# Bohart–Adams breakthrough: limits and scaling

## Model and conventions

An adsorptive filter is a uniform bed of depth $L$ and porosity $\varepsilon$, crossed by air at superficial velocity $u$ (volume flow per total cross-section). The contaminant concentration $c$ is counted in moles per gas volume. The capacity $q$ and the occupied capacity $s$ are counted in moles per bed volume.

Everything on this page rests on four premises: isothermal plug flow, a dilute contaminant, no axial dispersion, and irreversible capture at the rate $kc(q-s)$ per bed volume. The rate constant $k$ is independent of the other parameters, including $u$. The balances at depth $z$ and time $t$ are

$$\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}=-kc(q-s),\qquad \frac{\partial s}{\partial t}=kc(q-s).$$

The bed starts with $c=s=0$, and the inlet is held at $c_0$ for $t>0$.

## Dimensional analysis

The penetration $P=c(L,t)/c_0$ depends on $\varepsilon$ and on six dimensional quantities, $c_0,q,k,u,L,t$, built from amount, length and time. Buckingham's theorem leaves $\varepsilon$ and three groups: $kqL/u$, $kc_0t$ and $c_0/q$. The balances reduce these further. Define

$$x=\frac{kqz}{u},\qquad \tau=kc_0\left(t-\frac{\varepsilon z}{u}\right),\qquad C=\frac{c}{c_0},\qquad S=\frac{s}{q}.$$

The first contaminated gas travels along $\tau=0$, and ahead of it $c=s=0$. Because $\varepsilon\partial_t+u\partial_z=kq\,\partial_x$, the equations for $\tau>0$ contain no parameter:

$$\partial_xC=-C(1-S),\qquad \partial_\tau S=C(1-S).$$

At the outlet, two numbers therefore fix $P$:

$$N=\frac{kqL}{u},\qquad \tau=kc_0T,\qquad\text{with } T=t-\frac{\varepsilon L}{u}.$$

| Scale | Definition | Relation |
|---|---|---|
| Capture length | $\ell=u/(kq)$ | $N=L/\ell$ |
| Site-filling time | $t_k=1/(kc_0)$ | $\tau=T/t_k$ |
| Stoichiometric time | $T_s=qL/(uc_0)$ | $T_s=Nt_k$ |
| Gas holdup ratio | $\delta=\varepsilon c_0/q$ | $\varepsilon L/u=\delta T_s$ |

## Solution

Introduce the local dose $D=\int_0^\tau C\,d\tau'$. The site equation gives $1-S=e^{-D}$. Integrating $\partial_xC=-\partial_\tau S$ over $\tau$ gives $\partial_xD=-(1-e^{-D})$, so $e^D-1$ decays as $e^{-x}$. With $D=\tau$ at the inlet,

$$D=\ln\left[1+(e^\tau-1)e^{-x}\right].$$

Then $C=\partial_\tau D=e^\tau/(e^\tau+e^x-1)$, and at the outlet we obtain the Bohart–Adams curve for $T>0$:

$$\boxed{P=\frac{e^{kc_0T}}{e^{kc_0T}+e^{kqL/u}-1}}$$

Equivalently, $P=1/(1+y)$ with $y=(e^N-1)e^{-\tau}$. Since $\tau-D\to N$ at the outlet as $\tau\to\infty$, the area above the curve is $\int_0^\infty(1-P)\,dT=T_s$ for every $k>0$.

## Time and inlet concentration

At fixed $T$, the concentration enters through $\tau$ alone. Low concentration is thus the same limit as short time, and high concentration the same as long time.

**Initial leak, $\tau\ll1$.** From $\partial_\tau P=P(1-P)$,

$$P=e^{-N}\left[1+(1-e^{-N})\tau+O(\tau^2)\right].$$

A fresh bed passes the fraction $e^{-N}$, independent of $c_0$.

**Exponential rise.** With $w=e^{-N}(e^\tau-1)$, the curve reads $P=e^{\tau-N}/(1+w)$. For $w\ll1$,

$$P=e^{\tau-N}\left[1-w+O(w^2)\right].$$

**Exhaustion, $y\ll1$.** Expanding $1-P=y/(1+y)$ gives

$$1-P=y-y^2+O(y^3).$$

For $N\gg1$, the leak crosses over to the rise at $\tau\approx1$. The rise crosses over to exhaustion at $y=1$, where $P=1/2$:

$$\tau_{1/2}=\ln(e^N-1).$$

A bed with $N<\ln2$ starts above $P=1/2$ and has no such crossing.

## Depth, capacity and velocity

At fixed $T$, the parameters $L$, $q$ and $u$ act through $N$. The regimes meet at $N\approx1$, where the depth equals the capture length.

**Thin bed, low capacity or fast flow, $N\ll1$.** Inserting $e^N-1=N+N^2/2+\dots$ into $y-y^2$ gives

$$1-P=Ne^{-\tau}+N^2\left(\tfrac12e^{-\tau}-e^{-2\tau}\right)+O(N^3).$$

To leading order every site sees $c_0$, and the removal decays on the time $t_k$ regardless of depth.

**Thick bed, high capacity or slow flow, $N\gg1$.** Put $P_\infty=1/(1+e^{N-\tau})$. Then

$$\frac{P}{P_\infty}=\frac{1}{1-(e^\tau+e^N)^{-1}}=1+\frac{1}{e^\tau+e^N}+O(e^{-2N}),$$

and $\tau_{1/2}=N-e^{-N}+O(e^{-2N})$. The rise from $P=1/10$ to $9/10$ takes $y$ from $9$ to $1/9$, and it lies at $T>0$ when $N>\ln10$. Its duration is

$$\Delta T=2t_k\ln9,\qquad \frac{\Delta T}{T_s}=\frac{2\ln9}{N}.$$

Extra depth delays this rise without changing its duration.

## Rate constant

Changing $k$ scales $N$ and $\tau$ together at fixed $\theta=\tau/N=T/T_s$. The crossover $N=1$ lies at $k=u/(qL)$.

For slow capture, setting $\tau=N\theta$ in the thin-bed series gives

$$1-P=N\left[1-N\left(\theta+\tfrac12\right)+O(N^2)\right].$$

For fast capture, the rise and exhaustion forms give $P\simeq e^{-N(1-\theta)}$ for $0<\theta<1$ and $1-P\simeq e^{-N(\theta-1)}$ for $\theta>1$. These are the leading corrections to a step at $T=T_s$.

## Gas holdup

At depths with $x\gg1$, the profile is $C\simeq1/(1+e^{x-\tau})$. The definitions give $x-\tau=(1+\delta)(z-vt)/\ell$, so the profile travels at

$$v=\frac{uc_0}{q+\varepsilon c_0}.$$

For $\delta\ll1$, filling the sites sets the speed: $v=(uc_0/q)(1-\delta+\dots)$. For $\delta\gg1$, the front approaches the speed of the gas: $v=(u/\varepsilon)(1-1/\delta+\dots)$. The crossover lies at $c_0=q/\varepsilon$.

## Service life

Define the service life $T_p$ as the value of $T$ at which $P$ reaches a limit $p<1/2$. Solving $y=(1-p)/p$ gives

$$\tau_p=\frac{T_p}{t_k}=\ln(e^N-1)-\Lambda,\qquad \Lambda=\ln\frac{1-p}{p}.$$

This is positive when $N$ exceeds the threshold $N_c=\ln(1/p)$. Below the threshold, the initial leak already exceeds the limit.

**Near threshold.** At $N_c$, the first two derivatives of $\tau_p$ are $1/(1-p)$ and $-p/(1-p)^2$. With $\eta=N-N_c$,

$$\tau_p=\frac{\eta}{1-p}-\frac{p\,\eta^2}{2(1-p)^2}+O(\eta^3).$$

**Far above threshold.** Writing $\ln(e^N-1)=N+\ln(1-e^{-N})$ gives

$$\frac{T_p}{T_s}=1-\frac{\Lambda}{N}-\frac{e^{-N}}{N}-\dots$$

The leading correction amounts to losing a depth $\Lambda\ell$ from the bed.

**Crossover.** We place the boundary between these regimes at $T_p=T_s/2$. This condition is $2\sinh(N/2)=(1-p)/p$, so

$$N_\times=2\operatorname{arsinh}\frac{1-p}{2p}.$$

**Scaling exponents.** Differentiation gives

$$g=\frac{d\ln\tau_p}{d\ln N}=\frac{N}{(1-e^{-N})\,\tau_p},$$

and, since $T_p=\tau_p/(kc_0)$,

$$d\ln T_p=g\,(d\ln L+d\ln q-d\ln u)+(g-1)\,d\ln k-d\ln c_0.$$

Near threshold, $g\simeq N_c/\eta$ diverges. For large $N$, $g=1+\Lambda/N+O(N^{-2})$, so the life becomes proportional to $qL/(uc_0)$ and insensitive to $k$.

Compared with the thick-bed form $1-\Lambda/N$, the full result for $T_p/T_s$ at $p$ = 0.01 is almost indistinguishable all the way down to the threshold $N_c$ = 4.61, below which the life is drawn as zero. Plotted against $N$, the life rises steeply from this threshold, reaches half of $T_s$ at $N_\times$ = 9.19, and then approaches $T_s$ slowly as the lost depth $\Lambda\ell$ becomes a smaller part of the bed.

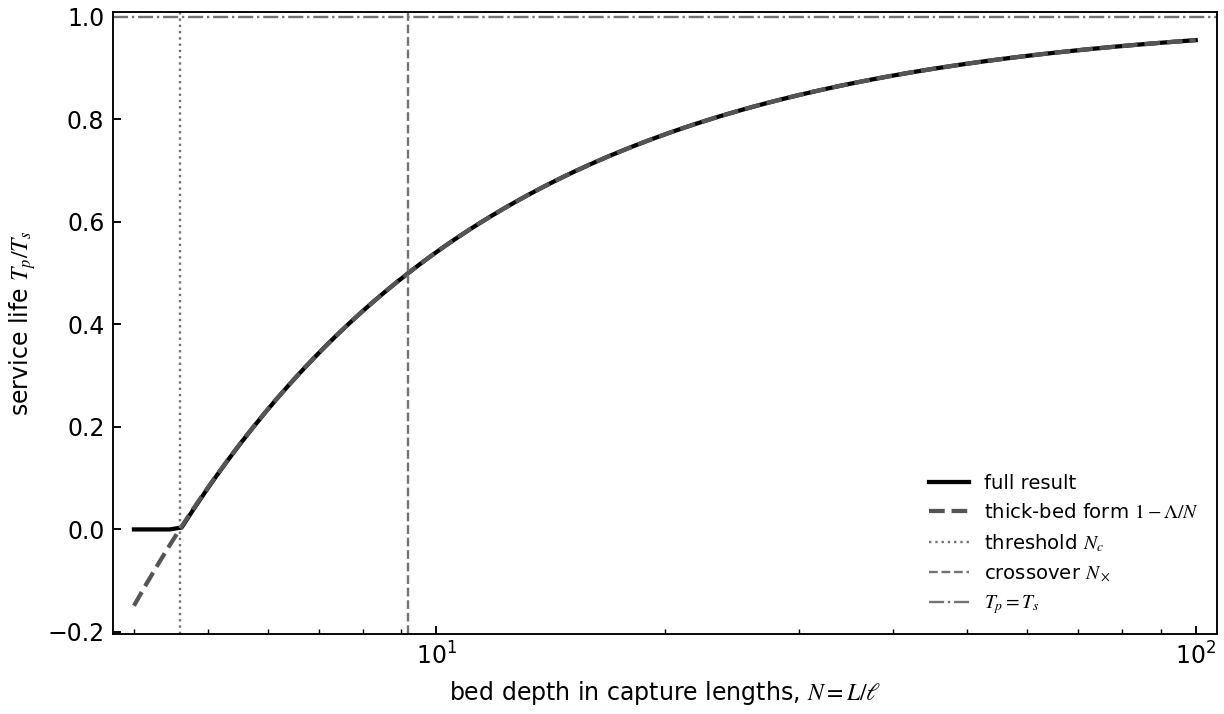

## Numbers: sulfur dioxide on an alkaline filter

Take air, treated as an ideal gas, at 298 K and 100 kPa with an SO₂ mole fraction of 10 ppb. Then $c_0$ = 4.04 × 10⁻⁷ mol/m³. The bed has $L$ = 30 mm and $u$ = 0.5 m/s, and the limit is $p$ = 0.01.

We model the alkali as sites that each bind one SO₂ molecule. The assumed parameters are $q$ = 200 mol/m³, $k$ = 1 m³/(mol s) and $\varepsilon$ = 0.4. All results below belong to this model filter.

| Quantity | Value |
|---|---|
| Capture length $\ell$ | 2.50 mm |
| Transit time $\varepsilon L/u$ | 24 ms |
| Site-filling time $t_k$ | 28.7 days |
| Stoichiometric time $T_s$ | 344 days |
| Rise duration $\Delta T$ | 126 days |
| Holdup ratio $\delta$ | 8.07 × 10⁻¹⁰ |
| Front speed $v$ | 0.0872 mm per day |

The holdup crossover would need $c_0$ = 500 mol/m³, more than the total gas concentration of 40.4 mol/m³. The filter is in the small-$\delta$ regime.

The threshold $N_c$ = 4.61 is reached by thinning the bed to 11.5 mm or by raising the velocity to 1.30 m/s. The crossover $N_\times$ = 9.19 corresponds to 23.0 mm or 0.653 m/s. Varying the depth at the original velocity gives:

| $L$ (mm) | $N$ | Initial leak $e^{-N}$ | $T_p$ (days) | $T_p/T_s$ | $g$ |
|---|---|---|---|---|---|
| 12 | 4.80 | 0.00823 | 5.64 | 0.0410 | 24.6 |
| 18 | 7.20 | 7.47 × 10⁻⁴ | 74.7 | 0.362 | 2.77 |
| 30 | 12 | 6.14 × 10⁻⁶ | 212 | 0.617 | 1.62 |
| 60 | 24 | 3.78 × 10⁻¹¹ | 556 | 0.809 | 1.24 |
| 120 | 48 | 1.43 × 10⁻²¹ | 1240 | 0.904 | 1.11 |

The 30 mm bed lies above the crossover and lasts 212 days. Doubling the SO₂ concentration halves this to 106 days. Doubling the velocity delivers the same SO₂ load per day as doubling the concentration, but it also halves $N$. That takes the bed below the crossover and cuts its life to 40.2 days.